Frequency collisions among spins with random g-factors: a wrong count and its repair

The first attempt below is wrong: one of its four lines is faulty, and the yield it reaches is too high. At each "Predict", answer before reading on.

The model

Take N electron spins in silicon MOS dots in a uniform field B. Spin i resonates at fᵢ = gᵢ μ_B B/h, with μ_B the Bohr magneton and h Planck's constant. Model interface roughness by making the gᵢ independent Gaussian variables with a common mean and standard deviation σ_g. The frequencies are then independent Gaussians with standard deviation

σ_f = σ_g μ_B B/h.

Two spins collide when |fᵢ − fⱼ| < δ, where δ ≪ σ_f. The yield Y is the probability that an array contains no collision.

Take N = 20 and B = 1 T, with an assumed spread σ_g = 0.001 and an assumed window δ = 100 kHz. Then σ_f = 14.0 MHz and δ/σ_f = 0.00714.

The wrong attempt

Line 1. There are M = N(N − 1)/2 pairs, each listed once with i < j.

Predict: what is the variance of Δ = fᵢ − fⱼ?

Line 2. Independent variances add, so Δ is Gaussian with mean zero, variance 2σ_f² and density

w(Δ) = exp[−Δ²/(4σ_f²)]/(2√π σ_f).

Line 3. A pair collides when its difference lies between 0 and δ, which has probability

p_wrong = ∫ w(Δ) dΔ from 0 to δ = ½ erf[δ/(2σ_f)] ≈ δ/(2√π σ_f).

Line 4. The expected number of collisions is M times the pair probability, and the yield for sparse collisions is the exponential of minus that number:

λ_wrong = N(N − 1)δ/(4√π σ_f) = 0.383,

Y_wrong = exp(−λ_wrong) = 0.682 (wrong).

The symptom

Predict: what must the pair probability become as δ grows without bound?

It must tend to 1, because any two frequencies eventually fit inside the window. The erf form in line 3 was obtained without assuming a small δ, so it has to pass this test. It tends to ½ instead: half of all pairs would escape an infinitely wide window.

The faulty line

Predict: does the attempt count two spins with f₁ − f₂ = −δ/2?

It misses them, although they collide; swap their labels and it counts them. Line 3 is faulty. The condition |Δ| < δ means −δ < Δ < δ, and ordering the labels as i < j does not order the frequencies. Since w is even, the omitted negative half carries as much probability as the half that was kept.

The mended derivation

Integrate over both signs and expand for δ ≪ σ_f:

p = ∫ w(Δ) dΔ from −δ to δ = erf[δ/(2σ_f)]
= [δ/(√π σ_f)] [1 − δ²/(12σ_f²) + …].

The relative correction δ²/(12σ_f²) is 4.3 × 10⁻⁶ here.

Predict: pairs that share a spin are dependent. Does that change the expected count?

It does not, because expectation values add regardless of dependence. The expected count is Mp, which to leading order is

λ = N(N − 1)δ/(2√π σ_f).

For the yield, define the sparse limit as N → ∞ at fixed λ, so that δ/σ_f falls as 1/N². Inclusion–exclusion gives

Y = 1 − S₁ + S₂ − S₃ + …,

where Sₖ sums, over all sets of k pairs, the probability that all k collide.

There are N!/[(N − 2k)! 2ᵏ k!] sets in which no spin is shared. Their pairs are independent, so each set contributes pᵏ, and their total tends to λᵏ/k!.

Predict: do sets with shared spins survive the limit?

A linked cluster of m spins can be chosen in a number of ways of order Nᵐ. Its probability is at most of order (δ/σ_f)^(m−1), since m − 1 spins must each fall within δ of one already placed. Each cluster thus supplies a factor at most of order N^(2−m), which stays finite for m = 2 and vanishes for m ≥ 3. Sets with shared spins drop out, and Sₖ → λᵏ/k!.

Successive partial sums bracket Y (the Bonferroni inequalities), so the limit can be taken term by term, giving the series of exp(−λ). For independent Gaussian frequencies, δ ≪ σ_f and sparse collisions,

Y ≈ exp[−N(N − 1)δ/(2√π σ_f)].

The size of the error

Predict: what does halving λ do to the yield?

It replaces the yield by its square root. In the model array the mended count is λ = 0.766 rather than 0.383, and the sparse-collision yield is 0.465 rather than 0.682. The attempt overstates it by the factor exp(λ/2) = 1.47.

Now require a yield of at least Y₀ = 0.5. The mended formula demands

N(N − 1) ≤ 2√π (σ_f/δ) ln(1/Y₀),

which allows 19 spins. The attempt doubles the right-hand side and allows 26. A model array of that larger size has a sparse-collision yield of 0.270, below the target.

The requirement Y ≥ Y₀ can be read off a plot of the mended and wrong sparse-collision yields against N, with δ/σ_f = 0.00714 held fixed. The wrong curve is the square root of the mended one, so it lies higher at every N and stays above the target up to 26 spins. The mended curve meets the target only up to 19 spins and has fallen to 0.270 at the size the attempt allows.

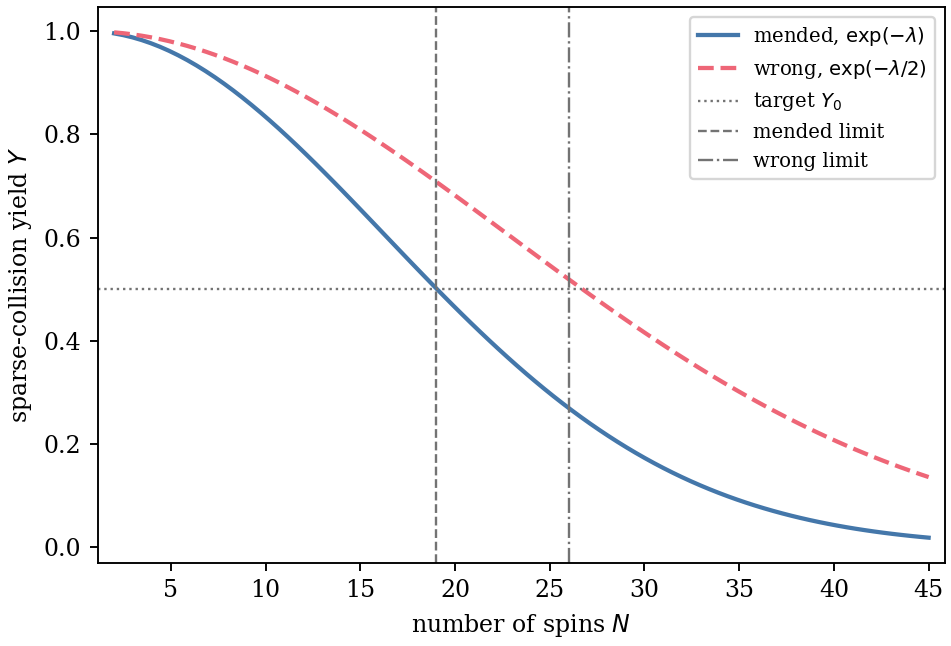

